Peak field at the edge and the corner of a diffused junction

A p⁺ region is diffused into an n-type semiconductor through a rectangular window in a mask. One diffusion then has three kinds of junction surface: a flat bottom, rounded strips along the straight edges of the window, and rounded caps at its corners. This guide derives the depletion radius, the voltage and the peak field for the strip and for the cap. At each "Predict" stop, cover the lines below and answer before reading on.

1. Premises and conventions

(a) Shape. The junction lies at depth rj below the surface and reaches the same distance rj sideways under the mask. Along a straight edge it is a quarter of a cylinder of radius rj whose axis is the mask edge. At a corner it is an eighth of a sphere of radius rj whose centre is the mask corner.

(b) Doping. The n side has a uniform, fully ionized donor density N and a uniform permittivity ε. The p⁺ side is taken as an equipotential, with no voltage drop inside it. This is the one-sided abrupt junction.

(c) Depletion. Between rj and an outer radius rd there are no mobile carriers, so the charge density is +qN, where q is the positive elementary charge. Beyond rd the n region is neutral and its field is zero. The n region extends past rd.

(d) Symmetry. Within each rounded sector the field is radial and depends on r alone.

The symbols rj and rd each denote one length. The positive donor charge lies outside the p⁺ region, so the field points inward. Let E(r) be its magnitude; the outward component is then −E(r). Let V be the potential of the neutral n region minus that of the p⁺ region. Under reverse bias, V is the applied reverse voltage plus the built-in voltage.

2. The flat bottom, as a reference

To use one coordinate for all three shapes, let r − rj be the depth below the flat junction. Take a column of cross-section A between r and rd. No flux leaves at rd, where the field vanishes. At r the outward normal of the column points towards the junction, which is also the direction of the field, so the flux there is +E A. Gauss's law gives

E A = qN A (rd − r)/ε,

E(r) = (qN/ε)(rd − r).   (1)

With W = rd − rj, the area under this straight line is

V = qN W²/(2ε),   (2)

and the peak field, at r = rj, is qNW/ε, which is twice V/W.

Predict: now bend the junction into a cylinder. The flux from the donors has to converge on a smaller inner area. Which power of r will appear in the denominator of E?

3. The mask edge: field of the cylinder

Take a length L of the quarter-cylindrical shell between r and rd.

- Its inner surface has area (π/2) r L.
- Its volume is (π/4)(rd² − r²) L.
- The flux through its outer surface is zero, because E(rd) = 0.
- The flux through its flat faces is zero, because the radial field lies in those faces.

All the flux therefore passes through the inner surface. There the outward normal of the shell points to the axis, as the field does, so the flux is positive:

E (π/2) r L = (qN/ε)(π/4)(rd² − r²) L.

Dividing by (π/2) r L gives

E(r) = qN (rd² − r²)/(2ε r).   (3)

The answer to the prediction is the first power, which comes from the inner area.

Where is the peak? Write (3) as (qN/2ε)(rd²/r − r). Both rd²/r and −r fall as r grows, so E is largest at the junction:

Ecyl = qN (rd² − rj²)/(2ε rj).   (4)

4. The mask edge: voltage of the cylinder

The potential rises outward against the inward field, so V is the integral of E from rj to rd:

V = (qN/2ε) ∫ (rd²/r − r) dr, from rj to rd.

The first term integrates to rd² ln(rd/rj), the second to −(rd² − rj²)/2. Hence

V = (qN/2ε)[rd² ln(rd/rj) − (rd² − rj²)/2].   (5)

Predict: at the corner the shell is an eighth of a sphere. Before reading on, write down its inner area and its volume. What numerical factor will replace the 2 in the denominator of (3)?

5. The mask corner: field of the sphere

The eighth of a spherical shell between r and rd has inner area (π/2) r² and volume (π/6)(rd³ − r³). Its three flat faces pass through the centre, so the radial field lies in them and carries no flux across them. The outer surface again has zero field. Gauss's law reads

E (π/2) r² = (qN/ε)(π/6)(rd³ − r³),

and therefore

E(r) = qN (rd³ − r³)/(3ε r²).   (6)

The factor is 3, the ratio of π/2 to π/6. Written as (qN/3ε)(rd³/r² − r), the field is again a sum of two falling terms. Its peak is at the junction:

Esph = qN (rd³ − rj³)/(3ε rj²).   (7)

6. The mask corner: voltage of the sphere

Integrate (6) from rj to rd:

V = (qN/3ε) ∫ (rd³/r² − r) dr
  = (qN/3ε)[rd³(1/rj − 1/rd) − (rd² − rj²)/2].

The product rd³ · (1/rd) is rd². Collecting the terms in rd² gives −rd² − rd²/2 = −3rd²/2, so

V = (qN/3ε)[rd³/rj − 3rd²/2 + rj²/2].   (8)

7. From voltage to radius

In use, V is given and rd is wanted. Two dimensionless quantities shorten the work:

s = rd/rj,   B = εV/(qN rj²).

Dividing (5) and (8) by qN rj²/ε turns them into

cylinder: s² ln s − (s² − 1)/2 = 2B,   (9)
sphere: s³ − 3s²/2 + 1/2 = 3B.   (10)

Predict: could one voltage allow two different depletion radii?

Differentiate the left sides. For the cylinder the derivative is 2s ln s + s − s = 2s ln s. For the sphere it is 3s² − 3s = 3s(s − 1). Both are positive for s > 1. Both left sides start from zero at s = 1 and grow without bound. Each positive B therefore gives one root s > 1, and this root increases with B.

The left side of (10) also factorizes:

s³ − 3s²/2 + 1/2 = (s − 1)²(s + 1/2).   (11)

Multiplying out confirms it: (s² − 2s + 1)(s + 1/2) = s³ + s²/2 − 2s² − s + s + 1/2.

8. A check: weak curvature

Predict: if the depletion layer is thin compared with rj, which earlier formula must return?

Set s = 1 + W/rj, where W = rd − rj, and let W/rj tend to zero. For the cylinder, the derivative 2s ln s behaves as 2(s − 1), so the left side of (9) behaves as (s − 1)² = W²/rj². Then V tends to (qN rj²/2ε)(W²/rj²) = qN W²/(2ε). For the sphere, (11) behaves as (3/2)(s − 1)², so V tends to (qN rj²/3ε)(3/2)(W²/rj²), which is the same expression. Both curved results reduce to (2).

9. Strong curvature: the limiting peak fields

Now let s tend to infinity. Predict which lengths will set the ratio of peak field to voltage at the corner.

Sphere. Divide (7) by (8), and multiply by rj:

Esph rj/V = (s³ − 1)/(s³ − 3s²/2 + 1/2).

Since s³ − 1 = (s − 1)(s² + s + 1), factorization (11) lets one factor s − 1 cancel:

Esph = (V/rj)(s² + s + 1)/[(s − 1)(s + 1/2)].   (12)

The fraction tends to 1 as s grows, so

Esph → V/rj for rd ≫ rj.   (13)

The arrow means that the ratio of the two sides tends to 1. The numerator in (12) exceeds the denominator by 3(s + 1)/2, which is positive. Thus V/rj is a lower bound on the corner field of this model at every s > 1. The radius rj is the length that sets the limit; rd has dropped out.

Cylinder. Divide (4) by (5), and multiply by rj:

Ecyl rj/V = (s² − 1)/[s² ln s − (s² − 1)/2].   (14)

Divide numerator and denominator by s²:

Ecyl rj/V = (1 − 1/s²)/[ln s − 1/2 + 1/(2s²)].

As s grows, the terms in 1/s² vanish and ln s outgrows the constant 1/2. Hence

Ecyl → V/[rj ln(rd/rj)] for rd ≫ rj,   (15)

again in the sense that the ratio tends to 1. Here rd remains, inside the logarithm.

Predict: which discarded term in (15) fades most slowly?

It is the 1/2 beside ln s: compared with ln s it shrinks as 1/(2 ln s). Keeping it gives a second form with the same limit:

Ecyl ≈ V/{rj [ln(rd/rj) − 1/2]}.   (16)

To find its error, divide (14) by (16) and subtract 1. The result is

−(ln s)/[s²(ln s − 1/2) + 1/2].

For large s this behaves as −1/s², which fades faster than 1/(2 ln s).

10. Which part of the junction has the highest field?

The bottom, edge and corner belong to one diffusion, so they share V, N, ε and rj. Predict the order of their peak fields, and then look for a reason that does not need numbers.

Let n = 0 for the flat bottom, 1 for the cylinder and 2 for the sphere. Differentiating (1), (3) and (6) gives one common form:

dE/dr = −qN/ε − nE/r.   (17)

Plot E against r for two of the shapes. Both curves enclose the same area V. Wherever they meet with E > 0, equation (17) says that the curve with larger n falls more steeply.

Suppose that the curve with larger n started at rj no higher than the other. If it started level, it would drop below at once. Once below, it could not rise above the other, since at a meeting point it would have to fall less steeply. It would lie below and enclose a smaller area, which contradicts the equal voltages. So the curve with larger n starts higher:

Eflat < Ecyl < Esph at equal V, N, ε and rj.   (18)

The depletion radii have the opposite order. The three fields can be written together as

E(r) = (qN/ε) ∫ (t/r)ⁿ dt, from t = r to t = rd.   (19)

For n = 0, 1 and 2 this returns (1), (3) and (6). Since t > r inside the integral, a larger n gives a larger E at the same rd, and a larger rd raises E further. If the shape with larger n had an equal or larger rd, its voltage would be larger too. Equal voltages therefore require a smaller rd for the larger n.

11. Numerical illustration: the mask corner

Take a model semiconductor with an assumed relative permittivity of 12, an assumed donor density N = 10¹⁵ cm⁻³ and an assumed junction depth rj = 1000 nm. The total potential drop is V = 20 V, built-in voltage included. The results belong to this model.

Step 1. The dimensionless voltage is B = εV/(qN rj²) = 13.3.

Step 2. For the corner, solve s³ − 3s²/2 + 1/2 = 3B = 39.8. The root above 1 is s = 3.98, so rd = 3980 nm. The depleted thickness rd − rj is 2980 nm.

Step 3. Insert this s into (7), written as Esph = (qN rj/3ε)(s³ − 1). The peak field at the corner is 3.12 × 10⁵ V/cm.

Step 4. For the straight edge of the same diffusion, solve (9) with right side 2B = 26.5. The root is s = 4.89, and (4) gives the peak field. For the flat bottom, (2) gives W, and the peak field is twice V/W.

Part of junction | depleted thickness (nm) | peak field (V/cm)
Flat bottom | 5150 | 7.77 × 10⁴
Straight edge | 3890 | 1.73 × 10⁵
Mask corner | 2980 | 3.12 × 10⁵

Predict: will the limit V/rj fall above or below the corner field?

By the bound found after (13), it must fall below. Its value is 2.00 × 10⁵ V/cm, and the full result is larger by the factor 1.56. For the edge, the logarithmic limit (15) gives 1.26 × 10⁵ V/cm and the form (16) gives 1.84 × 10⁵ V/cm; the second is closer to the tabulated edge field.

At the same voltage, the peak field at the mask corner is 1.80 times that at the straight edge and 4.02 times that at the flat bottom. In this model diffusion the corner therefore carries the highest field, although its depletion layer is the thinnest of the three.

The corner curve starts highest at the junction and is the first to reach zero, while the curve for the flat bottom starts lowest and extends farthest. Plotted is E(r) from r = rj outward for the three parts of the junction, all with V = 20 V, N = 10¹⁵ cm⁻³, rj = 1000 nm and a relative permittivity of 12; for the flat bottom, r − rj is the depth below the junction. The area under each curve is the same voltage V.

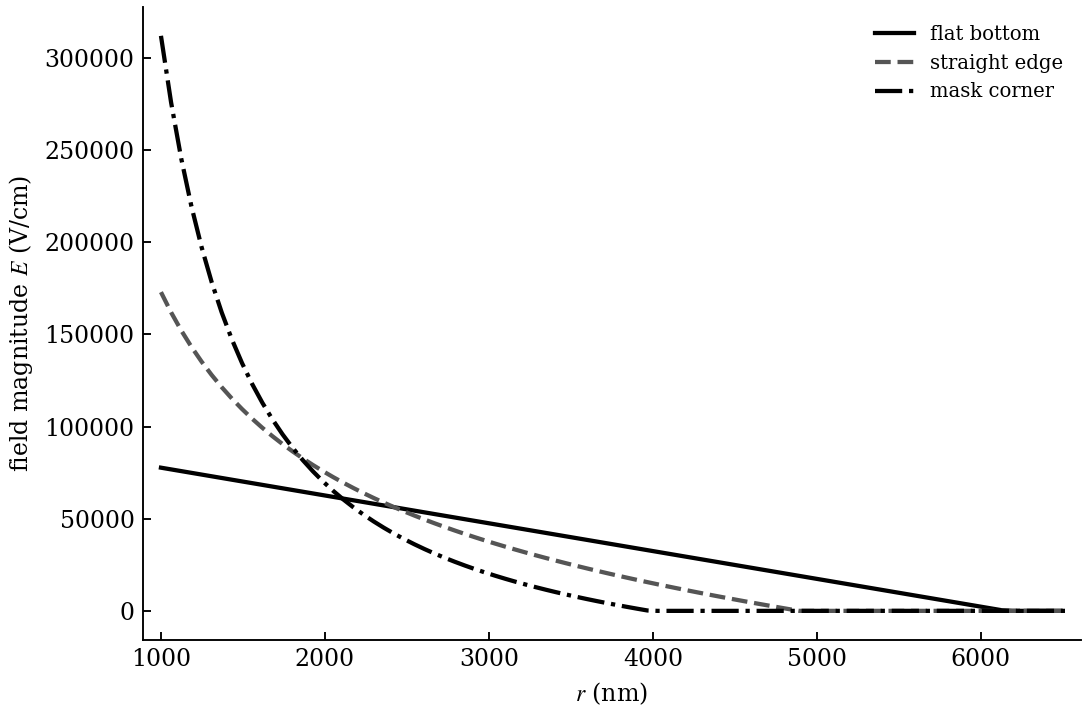

